\section*{Two boxes and a lowered Eigen curve}

\textbf{Student:} In your model rinse bath for silicon wafers, a weak acid HA hands its proton to a series of bases B$^-$. With a strong base the transfer runs downhill, so every encounter should succeed. Yet you draw a plateau below the encounter rate constant.

\textbf{Lecturer:} Downhill tells you where the proton would settle if the pair stayed together. It does not tell you whether the proton moves before the pair parts. In this acid the acidic hydrogen is held by a second group of the same molecule, and that internal bond must open first.

\textbf{Student:} Then write down what happens, step by step.

\textbf{Lecturer:} An encounter forms the pair $X=\mathrm{HA\cdot B^-}$. The proton jump turns it into $Y=\mathrm{A^-\cdot HB}$, and separation releases the products:
\begin{equation}
\mathrm{HA+B^-}
\;\mathop{\rightleftharpoons}^{k_{\mathrm d}}_{k_{-\mathrm d}}\; X
\;\mathop{\rightleftharpoons}^{k_{\mathrm p}}_{k_{-\mathrm p}}\; Y
\;\mathop{\rightleftharpoons}^{k'_{-\mathrm d}}_{k'_{\mathrm d}}\;
\mathrm{A^-+HB}.
\label{scheme}
\end{equation}
Upper symbols belong to steps to the right, lower ones to steps to the left. Each step has a constant rate and no memory. The acid has one transferable proton, the base has one accepting site, activities equal concentrations, and the model contains no other route for the proton. Opening of the internal bond and passage of the proton are lumped into the one constant $k_{\mathrm p}$.

\textbf{Student:} And which result are you aiming at?

\textbf{Lecturer:} The Eigen curve. Define
\begin{equation}
\Delta=\mathrm{p}K_{\mathrm{HB}}-\mathrm{p}K_{\mathrm{HA}},
\end{equation}
so that positive $\Delta$ means downhill. If the two diffusion steps are symmetric, $k'_{\mathrm d}=k_{\mathrm d}$ and $k'_{-\mathrm d}=k_{-\mathrm d}$, the forward rate constant is
\begin{equation}
k_{\mathrm f}=\frac{k_{\mathrm d}}{1+k_{-\mathrm d}/k_{\mathrm p}+10^{-\Delta}} .
\label{eigen}
\end{equation}
Two boxes, $X$ and $Y$, are enough to obtain it.

\subsection*{Solving the two boxes}

\textbf{Student:} I would set the time derivatives of both pair concentrations to zero. Is that your plan?

\textbf{Lecturer:} I prefer to follow one pair, because its fate needs no steady state. Start it in $X$. Let $\tau_X$ and $\tau_Y$ be the mean total times it spends in the two boxes before it separates on either side. Integrating the rate equations of the two occupations over all time gives
\begin{eqnarray}
(k_{-\mathrm d}+k_{\mathrm p})\,\tau_X-k_{-\mathrm p}\,\tau_Y&=&1,\nonumber\\
-k_{\mathrm p}\,\tau_X+(k_{-\mathrm p}+k'_{-\mathrm d})\,\tau_Y&=&0 .
\label{balance}
\end{eqnarray}
The 1 is the pair put into $X$ at the start, and nothing is left at the end.

\textbf{Student:} The determinant is $(k_{-\mathrm d}+k_{\mathrm p})(k_{-\mathrm p}+k'_{-\mathrm d})-k_{\mathrm p}k_{-\mathrm p}$. The products $k_{\mathrm p}k_{-\mathrm p}$ cancel.

\textbf{Lecturer:} Right. The probability of leaving as products is $P=k'_{-\mathrm d}\tau_Y$, hence
\begin{equation}
P=\frac{k_{\mathrm p}k'_{-\mathrm d}}
{k_{-\mathrm d}k_{-\mathrm p}+k_{-\mathrm d}k'_{-\mathrm d}+k_{\mathrm p}k'_{-\mathrm d}},
\qquad k_{\mathrm f}=k_{\mathrm d}P .
\label{prob}
\end{equation}
Here $k_{\mathrm f}$ counts the encounters of HA with B$^-$ that end as free products. Encounters of A$^-$ with HB belong to the reverse constant $k_{\mathrm r}$.

\textbf{Student:} There is no p$K$ in that. You cannot just put the p$K$ difference of the free species into the jump between two boxes.

\textbf{Lecturer:} Equilibrium puts it there. Starting in $Y$ and leaving to the left gives, by the same algebra, $k_{\mathrm r}=k'_{\mathrm d}k_{-\mathrm d}k_{-\mathrm p}/D$, where $D$ is the denominator in (\ref{prob}). At equilibrium the forward and reverse rates are equal, so
\begin{equation}
\frac{k_{\mathrm f}}{k_{\mathrm r}}
=\frac{k_{\mathrm d}\,k_{\mathrm p}\,k'_{-\mathrm d}}
{k'_{\mathrm d}\,k_{-\mathrm d}\,k_{-\mathrm p}}
=\frac{K_{\mathrm{HA}}}{K_{\mathrm{HB}}}=10^{\Delta},
\label{cycle}
\end{equation}
with $K_{\mathrm{HA}}$ and $K_{\mathrm{HB}}$ the acid dissociation constants. For symmetric diffusion steps this reduces to $k_{\mathrm p}/k_{-\mathrm p}=10^{\Delta}$.

\textbf{Student:} So symmetry is what lets me carry the free p$K$ difference into the pair.

\textbf{Lecturer:} Yes, and it also shortens (\ref{prob}):
\begin{equation}
P=\frac{k_{\mathrm p}}{k_{-\mathrm d}+k_{\mathrm p}+k_{-\mathrm p}} .
\label{short}
\end{equation}
Divide numerator and denominator by $k_{\mathrm p}$, replace $k_{-\mathrm p}/k_{\mathrm p}$ by $10^{-\Delta}$, multiply by $k_{\mathrm d}$, and you have (\ref{eigen}).

\subsection*{Numbers for one base}

\textbf{Student:} I would believe it sooner with numbers.

\textbf{Lecturer:} Take assumed values: $k_{\mathrm d}=$ 6 nm$^3$\,ns$^{-1}$ per pair of molecules, $k_{-\mathrm d}=$ 10 ns$^{-1}$ and $k_{\mathrm p}=$ 2.5 ns$^{-1}$. Multiplying $k_{\mathrm d}$ by the Avogadro constant turns it into a molar rate constant. Choose a base with $\Delta=1$. Then $k_{-\mathrm p}=k_{\mathrm p}/10=$ 0.250 ns$^{-1}$.

\textbf{Student:} Solving (\ref{balance}), I get $\tau_X=$ 0.0804 ns and $\tau_Y=$ 0.0196 ns. Their sum is 0.100 ns, which is $1/k_{-\mathrm d}$. Is that an accident?

\textbf{Lecturer:} No. With symmetric steps the pair separates at the rate $k_{-\mathrm d}$ from whichever box it occupies, so its mean lifetime is $1/k_{-\mathrm d}$. The jump decides how that lifetime is divided.

\textbf{Student:} Then $P=k_{-\mathrm d}\tau_Y=$ 0.196, and $k_{\mathrm f}=$ 1.18 nm$^3$\,ns$^{-1}$.

\textbf{Lecturer:} Now use the general statement. The ratio $r=k_{-\mathrm d}/k_{\mathrm p}$ equals 4.00, and (\ref{eigen}) gives $k_{\mathrm f}=$ 1.18 nm$^3$\,ns$^{-1}$. The boxes and the formula agree, as the algebra requires.

\textbf{Student:} You obtained both from the same balance equations. Can you get $P$ without solving them?

\textbf{Lecturer:} Watch the pair in time. Both boxes lose pairs at the same rate, so separation does not change how the surviving pairs are shared between them. Let $y(t)$ be the fraction of survivors in $Y$, with $y(0)=0$. Then
\begin{equation}
\frac{dy}{dt}=k_{\mathrm p}(1-y)-k_{-\mathrm p}\,y,\qquad
y(t)=\frac{k_{\mathrm p}}{k_{\mathrm p}+k_{-\mathrm p}}
\left[1-e^{-(k_{\mathrm p}+k_{-\mathrm p})t}\right].
\end{equation}
The separation times have the density $k_{-\mathrm d}e^{-k_{-\mathrm d}t}$, and a pair that separates at time $t$ does so as products with probability $y(t)$. Therefore
\begin{equation}
P=\int_0^\infty k_{-\mathrm d}\,e^{-k_{-\mathrm d}t}\,y(t)\,dt
=\frac{k_{\mathrm p}}{k_{-\mathrm d}+k_{\mathrm p}+k_{-\mathrm p}},
\end{equation}
which is (\ref{short}) again.

\textbf{Student:} So the plateau is a race. For large $\Delta$ the back jump vanishes, and what remains is $k_{\mathrm p}$ against $k_{-\mathrm d}$.

\subsection*{The whole series of bases}

\textbf{Student:} At $\Delta=0$ I learned $k_{\mathrm f}=k_{\mathrm d}/2$. Your acid does not do that.

\textbf{Lecturer:} That value belongs to a fast jump, $r\to0$. Acids and bases with this property are called normal. At $\Delta=0$ equation (\ref{eigen}) gives $k_{\mathrm d}/(2+r)$, which becomes $k_{\mathrm d}/2$ in that limit. For the whole series of bases I assume one common $k_{\mathrm p}$, set by the opening of the internal bond, so that $r$ is constant. The back jump then follows from $k_{-\mathrm p}=k_{\mathrm p}10^{-\Delta}$.

\textbf{Student:} What about the Brønsted slope?

\textbf{Lecturer:} Vary the base at fixed acid. With $k_{\mathrm d}$ and $r$ constant, differentiation gives
\begin{equation}
\beta=\frac{d\log_{10}k_{\mathrm f}}{d\Delta}
=\frac{10^{-\Delta}}{1+r+10^{-\Delta}} ,
\label{slope}
\end{equation}
where $k_{\mathrm f}$ is divided by its unit before the logarithm is taken. Here are both curves.

\begin{center}
\begin{tabular}{rcccc}
\hline
 & \multicolumn{2}{c}{fast jump, $r\to0$} & \multicolumn{2}{c}{gated acid}\\
$\Delta$ & $100\,k_{\mathrm f}/k_{\mathrm d}$ & $\beta$ & $100\,k_{\mathrm f}/k_{\mathrm d}$ & $\beta$\\
\hline
$-2$ & 0.990 & 0.990 & 0.952 & 0.952\\
$-1$ & 9.09 & 0.909 & 6.67 & 0.667\\
$0$ & 50.0 & 0.500 & 16.7 & 0.167\\
$1$ & 90.9 & 0.091 & 19.6 & 0.020\\
$2$ & 99.0 & 0.010 & 20.0 & 0.002\\
\hline
\end{tabular}
\end{center}

\textbf{Student:} The gated acid has a different shape, then. Its slope at $\Delta=0$ is no longer $1/2$.

\textbf{Lecturer:} The shape is the same; the curve has moved. Take the factor $1+r$ out of the denominator of (\ref{eigen}):
\begin{equation}
k_{\mathrm f}=\frac{k_{\mathrm{pl}}}{1+10^{-(\Delta-\Delta_{1/2})}},\qquad
k_{\mathrm{pl}}=\frac{k_{\mathrm d}}{1+r},\qquad
\Delta_{1/2}=-\log_{10}(1+r).
\label{shift}
\end{equation}
The plateau drops to $k_{\mathrm{pl}}=$ 1.20 nm$^3$\,ns$^{-1}$. The midpoint, where $k_{\mathrm f}=k_{\mathrm{pl}}/2$ and $\beta=1/2$, moves to $\Delta_{1/2}=$ −0.699.

\textbf{Student:} And the width of the bend?

\textbf{Lecturer:} Measure it from $\beta=9/10$ to $\beta=1/10$. In terms of the midpoint, $\beta=1/[1+10^{\Delta-\Delta_{1/2}}]$. The two slopes are reached at $\Delta_{1/2}-\log_{10}9$ and $\Delta_{1/2}+\log_{10}9$, so the width is $2\log_{10}9=$ 1.91 p$K$ units. It does not contain $r$. For the fast jump the bend is centred on $\Delta=0$; for the gated acid it is centred on $\Delta_{1/2}$.

\subsection*{Three objections}

\textbf{Student:} First objection. A slow gate should slow the uphill reactions too. Your table shows the two curves coming together at negative $\Delta$.

\textbf{Lecturer:} Look at (\ref{eigen}) when $10^{-\Delta}$ is much larger than $1+r$. It becomes $k_{\mathrm f}\to k_{\mathrm d}10^{\Delta}$, without $r$. The back jump is then much faster than both the forward jump and separation, so $P\to k_{\mathrm p}/k_{-\mathrm p}$. At a given $\Delta$, a slower gate reduces both jump constants by the same factor, and their ratio stays. The bottleneck on this arm is the separation of $Y$.

\textbf{Student:} Second objection. A stronger base pulls harder on the proton, so $k_{\mathrm p}$ should grow with $\Delta$. Your constant $k_{\mathrm p}$ put the low plateau in by hand.

\textbf{Lecturer:} It is a premise, and you can see what it does by replacing it. Suppose instead that the p$K$ difference is shared equally between the two jumps:
\begin{equation}
k_{\mathrm p}=k_0\,10^{\Delta/2},\qquad k_{-\mathrm p}=k_0\,10^{-\Delta/2}.
\end{equation}
The equilibrium condition still holds. With $r_0=k_{-\mathrm d}/k_0$, (\ref{eigen}) becomes
\begin{equation}
k_{\mathrm f}=\frac{k_{\mathrm d}}{1+r_0\,10^{-\Delta/2}+10^{-\Delta}} .
\label{shared}
\end{equation}

\textbf{Student:} For large $\Delta$ both powers vanish, and the plateau is $k_{\mathrm d}$ again!

\textbf{Lecturer:} Yes. Set $r_0=r$, so that both models agree at $\Delta=0$. At $\Delta=2$ the shared model reaches 70.9 percent of $k_{\mathrm d}$, against 20.0 percent for the gated one. A plateau below $k_{\mathrm d}$ therefore requires $k_{-\mathrm d}/k_{\mathrm p}$ to approach a positive limit as the base gets stronger. A gate whose opening rate does not depend on the base supplies that limit.

\textbf{Student:} Does the bend at least keep its width?

\textbf{Lecturer:} No. The slope of (\ref{shared}) is
\begin{equation}
\beta=\frac{\frac12 r_0 s+s^2}{1+r_0 s+s^2},\qquad s=10^{-\Delta/2}.
\end{equation}
It equals $1/2$ at $\Delta=0$, and changing the sign of $\Delta$ turns $\beta$ into $1-\beta$. The condition $\beta=9/10$ reads $s^2-4r_0s-9=0$, with the positive root $s=2r_0+\sqrt{4r_0^2+9}$. This point lies at $\Delta=-2\log_{10}s$, and its mirror image has $\beta=1/10$. The width is thus
\begin{equation}
W=4\log_{10}\!\left(2r_0+\sqrt{4r_0^2+9}\right),
\end{equation}
here 4.87 p$K$ units. For $r_0\to0$ it returns to $4\log_{10}3=2\log_{10}9$.

\textbf{Student:} So a slow jump can lower the plateau or broaden the bend, depending on how $k_{\mathrm p}$ follows the base. Third objection: why should the diffusion steps be symmetric?

\textbf{Lecturer:} I chose an anionic base so that each pair consists of one neutral and one singly charged partner. That makes symmetry a plausible premise, but it remains a premise. Without it, eliminate $k_{-\mathrm p}$ from (\ref{prob}) with the help of (\ref{cycle}):
\begin{equation}
k_{\mathrm f}=\frac{k_{\mathrm d}}
{1+k_{-\mathrm d}/k_{\mathrm p}+(k_{\mathrm d}/k'_{\mathrm d})\,10^{-\Delta}} .
\label{unequal}
\end{equation}
With constant $r$ the plateau is still $k_{\mathrm d}/(1+r)$. The midpoint becomes $\log_{10}(k_{\mathrm d}/k'_{\mathrm d})-\log_{10}(1+r)$, and the width is unchanged.

\subsection*{Telling a gate from slow diffusion}

\textbf{Student:} Then suppose I am handed a low plateau. Perhaps the molecules just meet less often, and there is no gate at all.

\textbf{Lecturer:} Compare the midpoints. Keep the steps symmetric, let the jump be fast, and reduce both encounter constants to $k_{\mathrm d}/(1+r)$. You get the same plateau, but the midpoint stays at $\Delta=0$. The gate moves it to $-\log_{10}(1+r)$.

The forward rate constant $k_{\mathrm f}$, in units of the original $k_{\mathrm d}$, is plotted here against $\Delta$ for the fast jump, for the gate with $r=$ 4.00, and for slow diffusion with both encounter constants divided by the same $1+r$. The gate and slow diffusion share the low plateau on the right. Towards the left the gated curve joins that of the fast jump, while the slow-diffusion curve stays below both.

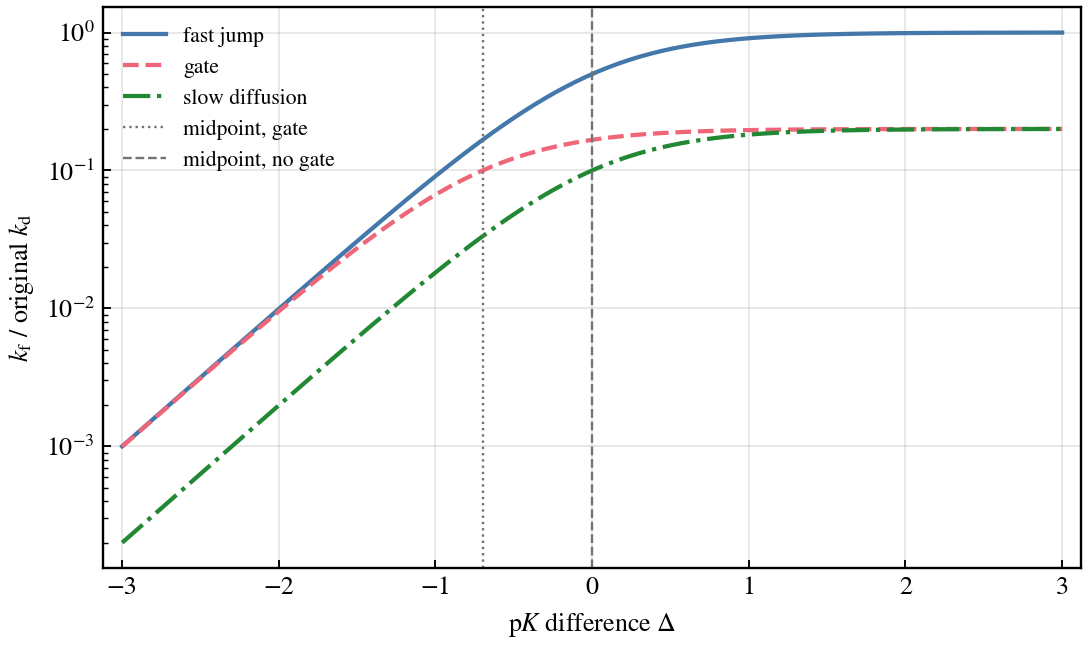

\textbf{Student:} So the uphill side should separate the two explanations. At $\Delta=-1$ slow diffusion gives 1.82 percent of the original $k_{\mathrm d}$, and the gate gives 6.67 percent.

\textbf{Lecturer:} Yes. Slow diffusion lowers both arms of the curve, whereas the gate lowers the plateau and leaves the far uphill arm in place. For symmetric steps and constant $r$, (\ref{shift}) also gives
\begin{equation}
k_{\mathrm d}=k_{\mathrm{pl}}\,10^{-\Delta_{1/2}},\qquad
\frac{k_{\mathrm p}}{k_{-\mathrm d}}=\frac{1}{10^{-\Delta_{1/2}}-1}.
\end{equation}

\textbf{Student:} With the model's plateau and midpoint, the first relation returns 6.00 nm$^3$\,ns$^{-1}$, the encounter constant we started from. The second returns 0.250, which is $1/r$. But I still do not get $k_{\mathrm p}$ itself.

\textbf{Lecturer:} You do not, because the curve contains the ratio $k_{\mathrm p}/k_{-\mathrm d}$ and neither constant alone. You need $k_{-\mathrm d}$ as a separate input. Downhill, the proton has a place to go; the ratio tells you how often it gets there before the pair parts.